Boltzmann run for the model metal finished: one spherical electron pocket, one spherical hole pocket, equal fixed densities $n$, scattering from defects plus phonons. Round parameters for a very clean silicide, not a fit to a crystal.

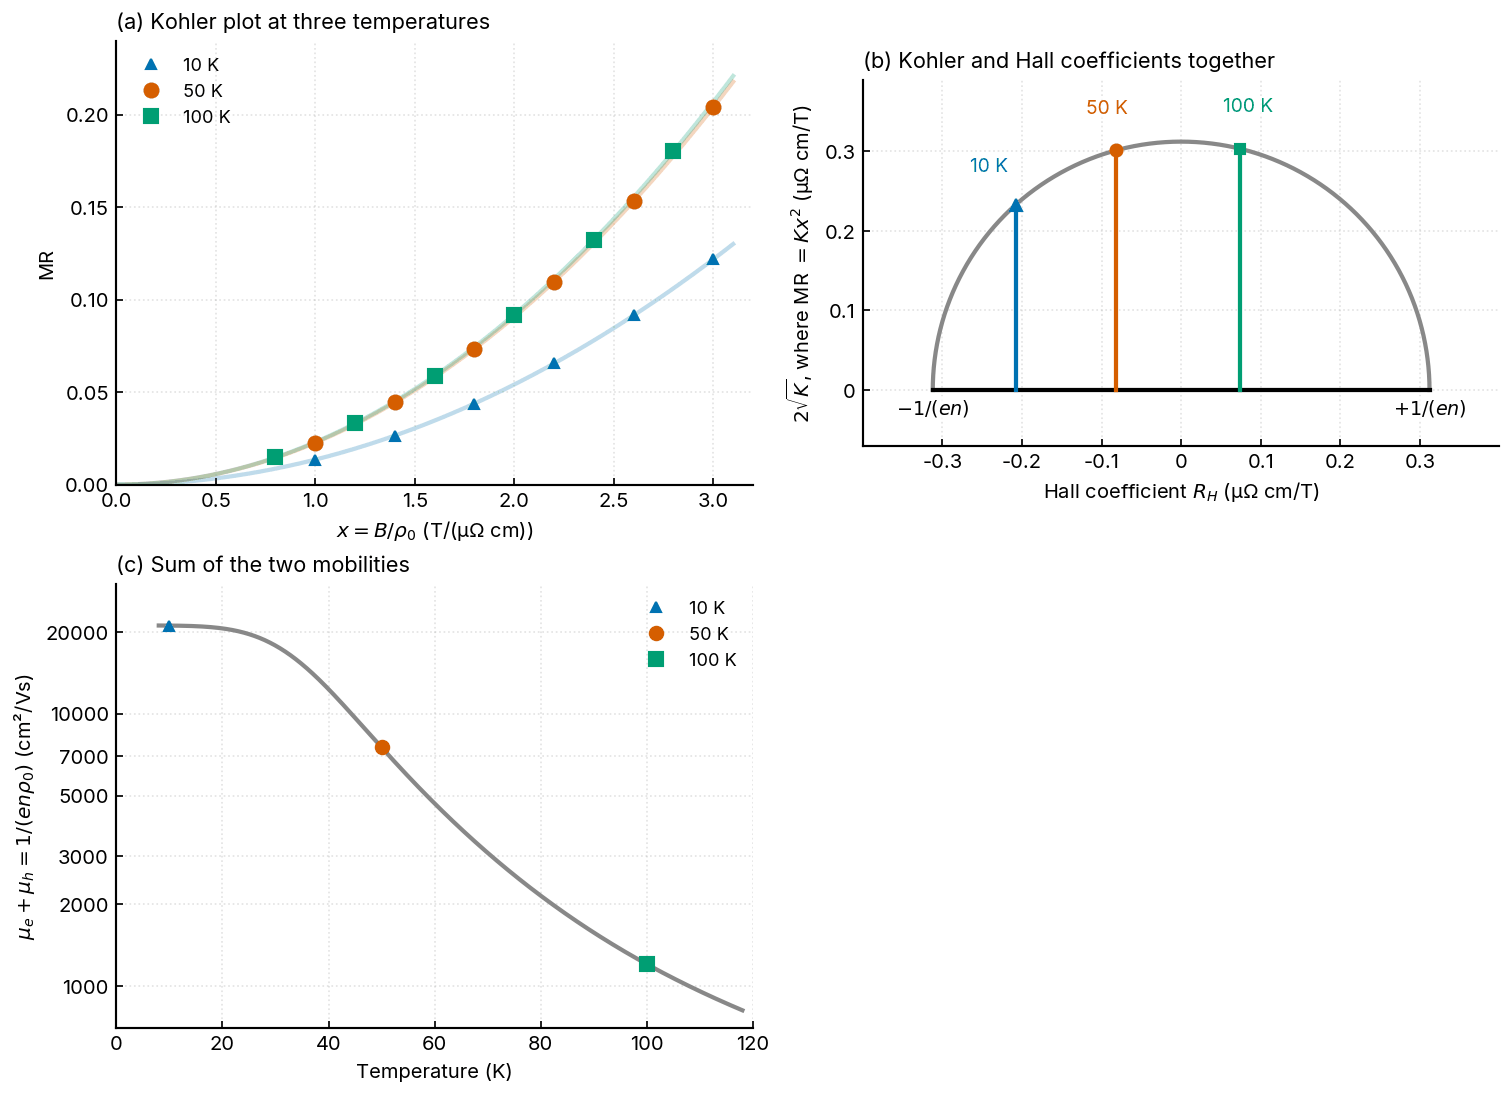

In (a), the magnetoresistance MR at 50 K and 100 K falls almost on one curve when plotted against field over zero-field resistivity, $B/\rho_0$. Yet in (c) the summed mobility drops about sixfold between those two temperatures.

Simplest explanation: warming multiplied every scattering rate by the same factor. Then the ratio $\mu_e/\mu_h$ is unchanged, and so is the Hall coefficient $R_H$. The orange and green sticks in (b) should stand on the same spot.

They don't. Their feet are near mirror images about zero. So the ratio didn't stay put, it nearly inverted. The curve in (a) can't register that, because its coefficient is

$$K=\frac{1}{(en)^2}\,\frac{\mu_e\mu_h}{(\mu_e+\mu_h)^2},$$

which is the same after swapping electrons and holes.

Can I get the separate mobilities without going back to the code? In this model

$$R_H=\frac{1}{en}\,\frac{\mu_h-\mu_e}{\mu_h+\mu_e},$$

so each foot cuts the black baseline in the ratio of the mobilities: the piece to its left belongs to the holes, the piece to its right to the electrons. Panel (c) supplies the total to be shared out.

Green stick, foot at about $+0.07$, baseline ends at $\pm0.31$:

- left piece $0.38$, right piece $0.24$, whole line $0.62$
- $\mu_h\approx(0.38/0.62)\times1200\approx740$ cm²/Vs
- $\mu_e\approx(0.24/0.62)\times1200\approx460$ cm²/Vs

Same cut for the orange stick, with its own total from (c). Comparing the two: from 50 to 100 K the electrons lose a factor of about ten, the holes a little under four. Two very different declines, one Kohler curve.

Now the blue stick. Its left piece is short, but the total it shares is large. Multiplying out, the hole mobility at 10 K is only modestly above its 50 K value: the holes lose roughly a fifth on warming, while the sum falls by nearly a factor of three. Almost all of the early drop in (c) is the electrons'.

That fits the input rates. Defects scatter holes five times as often as electrons (1 against 0.2 ps⁻¹), so the first phonons add little to the hole rate in proportion. The electrons start with hardly any scattering, and their phonon rate is twice that of the holes.

Before trying this on measured data: check that the stick tops lie on one semicircle. Unequal densities or anisotropic pockets can move them off it, and then the baseline cut no longer gives the mobilities directly.